Dear Marta,

The hole band of a WSe2/WS2 moiré can be read backwards: three energies and two densities fix the hopping, the moiré period and the twist angle. The readings below are made up for this exercise and rounded as data are.

| Reading | Value | Standard error |
|---|---|---|
| $E_1$, onset of the band | 3.1 meV | 0.2 meV |
| $E_2$, peak of the density of states | 17.7 meV | 0.2 meV |
| $E_3$, next zero of the density of states | 19.4 meV | 0.2 meV |
| $n_v$, holes per area up to $E_2$ | 3.22 × 10¹² cm⁻² | 5 × 10¹⁰ cm⁻² |
| $n_f$, holes per area up to $E_3$ | 4.26 × 10¹² cm⁻² | 5 × 10¹⁰ cm⁻² |

Energies are hole energies, counted upwards as holes are added, from a common zero. The five errors are independent.

**The model**

I assume independent holes at low temperature, one orbital per moiré cell, two degenerate spin-valley species, and a real nearest-neighbour matrix element $-t$ that does not depend on filling. Let $\mathbf a_1,\mathbf a_2,\mathbf a_3$ have length $L$, the moiré period, and sum to zero. With $\alpha=\mathbf k\cdot\mathbf a_1$, $\beta=\mathbf k\cdot\mathbf a_2$ and $\gamma=-(\alpha+\beta)$,

$$\varepsilon=e_0-2tS,\qquad S=\cos\alpha+\cos\beta+\cos\gamma .$$

The largest $S$ is 3, at $\Gamma$. For the smallest, put $f=1+e^{i\alpha}+e^{-i\beta}$. Multiplying out gives

$$|f|^2=3+2S\ge 0,$$

so $S\ge-3/2$, with equality at $K$, where the three terms of $f$ cancel. For $t>0$ the band therefore runs from $e_0-6t$ to $e_0+3t$.

At an $M$ point two phases equal $\pi$ and one equals 0, modulo $2\pi$. Hence $S=-1$ and $\varepsilon=e_0+2t$. Setting $\alpha=\pi+p$ and $\beta=-\pi+q$ gives $\varepsilon\approx e_0+2t+2t\,pq$ to second order. This is a quadratic saddle, and in two dimensions such a saddle makes the density of states diverge logarithmically. I identify your peak with it.

**How many holes lie below the peak**

The identity

$$1+S=4\cos\frac{\alpha}{2}\cos\frac{\beta}{2}\cos\frac{\gamma}{2}$$

turns the contour $S=-1$ into straight lines. Take the cell $|\alpha|<\pi$, $|\beta|<\pi$. The first two cosines are positive there, so for $t>0$ the states below the saddle are those with $|\alpha+\beta|<\pi$. This cuts two triangles, each of area $\pi^2/2$, from a square of area $4\pi^2$, and 3/4 of the zone remains. The map from $\mathbf k$ to $(\alpha,\beta)$ is linear, so the fraction holds in $\mathbf k$ space too.

In $\mathbf k$ space the region is bounded by $|\alpha|=|\beta|=|\gamma|=\pi$. These are three pairs of parallel lines, all equally far from $\Gamma$, with normals along the three $\mathbf a_j$. They form a regular hexagon with its corners at the $M$ points. The shift $(2\pi,-\pi,-\pi)$ in $(\alpha,\beta,\gamma)$ carries one side onto the opposite one. Modulo $2\pi$ it is $(0,\pi,\pi)$, an $M$ vector, so the Fermi line is nested.

**Which lattice, and which sign of $t$?**

Two ratios need no fitted parameter:

$$r=\frac{E_2-E_1}{E_3-E_1},\qquad \rho=\frac{n_v}{n_f}.$$

For $t<0$ the spectrum is upside down. A honeycomb lattice of the same period, with equal site energies and hopping strength $t_h>0$, has bands $e_0\pm t_h|f|$. By $|f|^2=3+2S$ its saddles lie at $e_0\pm t_h$, on the same hexagon. Its lower band runs from $e_0-3t_h$ to $e_0$, where the density of states vanishes.

| Model | $r$ | $\rho$ |
|---|---|---|
| Triangular, $t>0$ | 8/9 | 3/4 |
| Triangular, $t<0$ | 1/9 | 1/4 |
| Honeycomb, lower band | 2/3 | 3/4 |

First-order propagation of the errors gives

$$\sigma_r=\frac{\sigma_E}{E_3-E_1}\sqrt{1+r^2+(1-r)^2},\qquad \sigma_\rho=\frac{\sigma_n}{n_f}\sqrt{1+\rho^2}.$$

Your readings yield $r$ = 0.896 ± 0.017 and $\rho$ = 0.756 ± 0.015. Both agree with the first line of the table within one standard error. The density ratio lies 34 standard errors from the value for $t<0$, but it cannot separate the triangular lattice from the honeycomb. The energies can: $r$ lies 14 standard errors from 2/3. Of these three models I keep the triangular one with $t>0$.

Only the triangular band with $t>0$ has its peak close to the measured $r$ = 0.896, marked by the vertical line. The curves are the densities of states of the three models, each scaled to unit area, against the energy above the onset $E_1$ in units of $E_3-E_1$. On this scale no hopping strength has to be chosen.

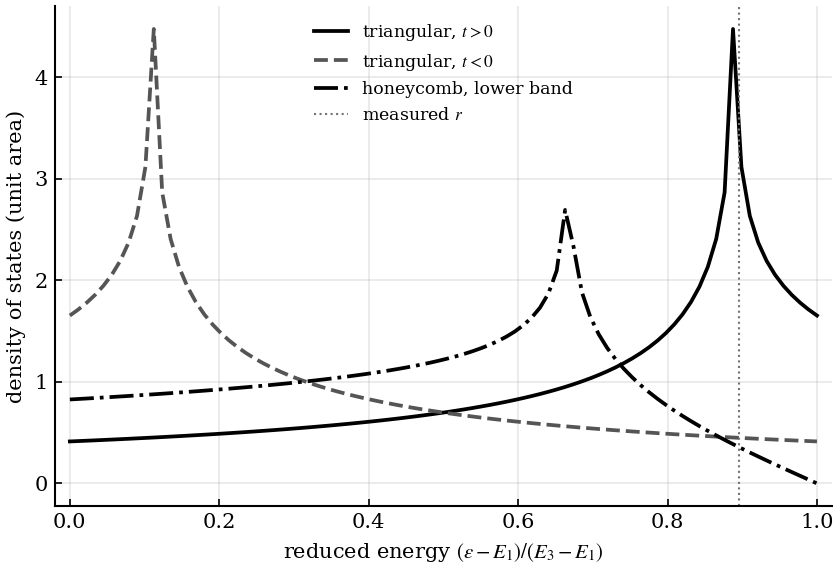

**Hopping and band centre**

The energies should obey $E_i=e_0+s_it$ with $s=(-6,2,3)$ and mean $\bar s=-1/3$. Least squares with equal errors gives

$$t=\frac1D\sum_i(s_i-\bar s)E_i,\qquad e_0=\bar E+\frac t3,\qquad D=\sum_i(s_i-\bar s)^2 ,$$

where $\bar E$ is the mean of the three energies and $D$ = 48.7. Since $t$ is linear in the data, its variance is $\sigma_E^2\sum_i(s_i-\bar s)^2/D^2$. The weights $s_i-\bar s$ sum to zero, so $\bar E$ and $t$ are uncorrelated. Therefore

$$\sigma_t=\frac{\sigma_E}{\sqrt D},\qquad \sigma_{e_0}=\sigma_E\sqrt{\frac13+\frac1{9D}} .$$

The result is $t$ = 1.82 ± 0.03 meV and $e_0$ = 14.01 ± 0.12 meV. Each fitted energy differs from its reading by less than $\sigma_E$. The interval $E_3-E_2=t$ alone would have given the error $\sqrt2\,\sigma_E$, which is 9.9 times larger. The long interval down to the onset carries the information.

**Moiré period**

A moiré cell has area $\sqrt3L^2/2$ and holds two holes when the band is full, or 3/2 at the saddle. With $u=1/(\sqrt3L^2)$ this means $n_v=3u$ and $n_f=4u$. Least squares gives

$$u=\frac{3n_v+4n_f}{3^2+4^2},\qquad \sigma_u=\frac{\sigma_n}{5},\qquad \frac{\sigma_L}{L}=\frac{\sigma_u}{2u}.$$

The last step follows from $L\propto u^{-1/2}$. The period is $L$ = 7.35 ± 0.03 nm.

**Twist angle**

I assume that each layer keeps the in-plane lattice constant of its bulk 2H crystal: $a$ = 3.282 Å for WSe2 and $a'$ = 3.153 Å for WS2 (compiled values at 300 K, arXiv:1605.07067). I take both as free of error. Let $\theta$ be the magnitude of the angle from the nearest alignment of the two lattices. Their shortest reciprocal vectors have lengths $4\pi/(\sqrt3a)$ and $4\pi/(\sqrt3a')$, and their difference is a moiré reciprocal vector of length $4\pi/(\sqrt3L)$. The cosine rule gives

$$\frac1{L^2}=\delta^2+\frac{4\sin^2(\theta/2)}{aa'},\qquad \delta=\frac1{a'}-\frac1a .$$

Replacing $1/L^2$ by $\sqrt3u$ and differentiating,

$$\sigma_\theta=\frac{\sqrt3\,aa'\,\sigma_u}{2\sin\theta}.$$

This yields $\theta$ = 1.00 ± 0.03 degrees. The relative error of $\theta$ is 6.3 times that of $L$. The reason is that the lattice mismatch supplies the share $\delta^2L^2$ = 0.84 of $1/L^2$, and the twist must be read from the remainder.

**What the fit predicts**

At the density $3u$ = 3.20 × 10¹² cm⁻² the model's Fermi line is the nested hexagon. Its corners lie at the distance $2\pi/(\sqrt3L)$ = 0.493 ± 0.002 nm⁻¹ from $\Gamma$, with the same relative error as $L$. A momentum-resolved measurement at that density would test the shape.

Jonas